Let an ion drift at speed $|u|$ relative to a gas of scatterers, with both velocity distributions Maxwellian. Along any axis their relative velocity $g$ has variance $s^2=kT_i/m_i+kT_n/m_n$, where $i$ labels the ions and $n$ the scatterers. If the momentum-transfer frequency follows a power law, $\nu_m\propto|g|^k$, the exponent $k$ fixes the drag at both ends of the drift scale.

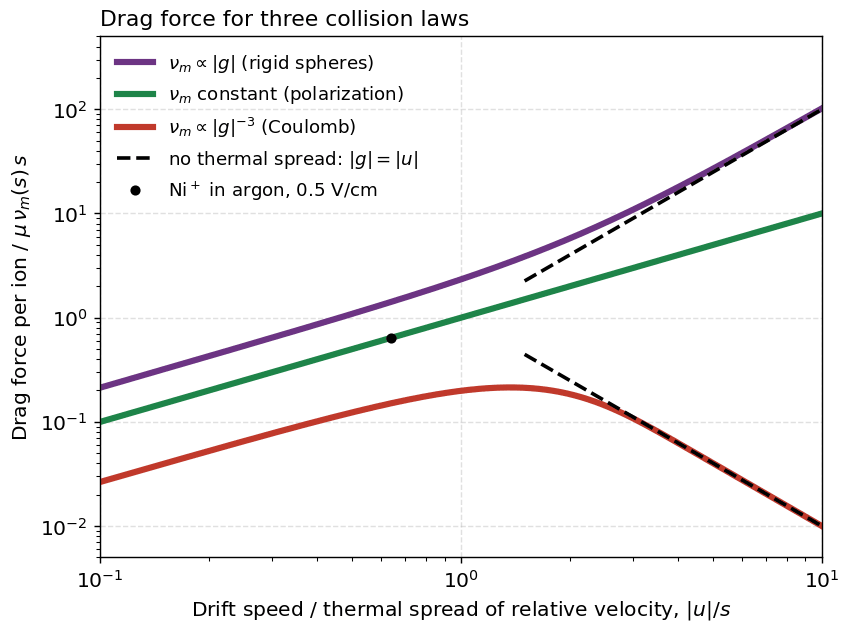

At the left edge the three curves run parallel. Thermal motion sets the collision frequency there, and drift only biases the directions of encounter, so the drag is linear in $|u|$ whatever the value of $k$. The exponent survives in the height. In units of $\mu\,\nu_m(s)\,s$, with $\mu$ the reduced mass, the drag is $C_k|u|/s$, where

$$C_k=\frac13\sqrt{\frac2\pi}\int_0^\infty y^{4+k}e^{-y^2/2}\,dy .$$

For rigid spheres ($k=1$) the integral is 8; for Coulomb scattering with a fixed logarithm ($k=-3$) it is 1. The vertical distance between purple and red at the left edge measures this ratio of moments. It does not compare actual forces, because each curve is scaled by its own $\nu_m(s)$.

At the right edge $|g|\approx|u|$, and the scaled drag becomes $(|u|/s)^{1+k}$. The dashed lines show this limit; their slopes return the two exponents. Only for $k=0$ do both limits coincide, and then the straight line is exact at every drift. The marker, a polarization-model estimate for Ni⁺ in argon, therefore needs no small-drift correction within that model, although its drift is a sizeable fraction of $s$.

The sign of $1+k$ also decides whether a steady force can always be balanced. Hold $s$ fixed and draw a horizontal line for the applied force. It meets the purple and green curves once, however high it is placed. Above the summit of the red curve it finds no intersection, and the ion keeps accelerating. Below the summit it finds two, of which only the left one is stable: there, a small gain in speed raises the drag.

**A new case.** Suppose the pair repels as $B/r^2$, with $B>0$. The only length available at relative energy $\varepsilon$ is $\sqrt{B/\varepsilon}$, so the momentum-transfer cross section varies as $|g|^{-2}$ and $k=-1$. Sketch the drag curve in the figure, then find the largest force that a steady drift can balance.

*Construction.* The moment integral is now 2, so the curve starts at twice the height of the red one and parallel to it. On the right the exponent $1+k$ vanishes, and the curve levels off at the gridline $10^0$. The two limits meet where $C_{-1}|u|/s=1$; with $C_{-1}=\tfrac23\sqrt{2/\pi}=0.532$, this gives $|u|/s=1.88$. The drag approaches $\mu\,\nu_m(s)\,s$ from below without reaching it, so any steady force must stay under that value. This is the borderline between laws that can hold any force and laws that let the ion run away past a summit.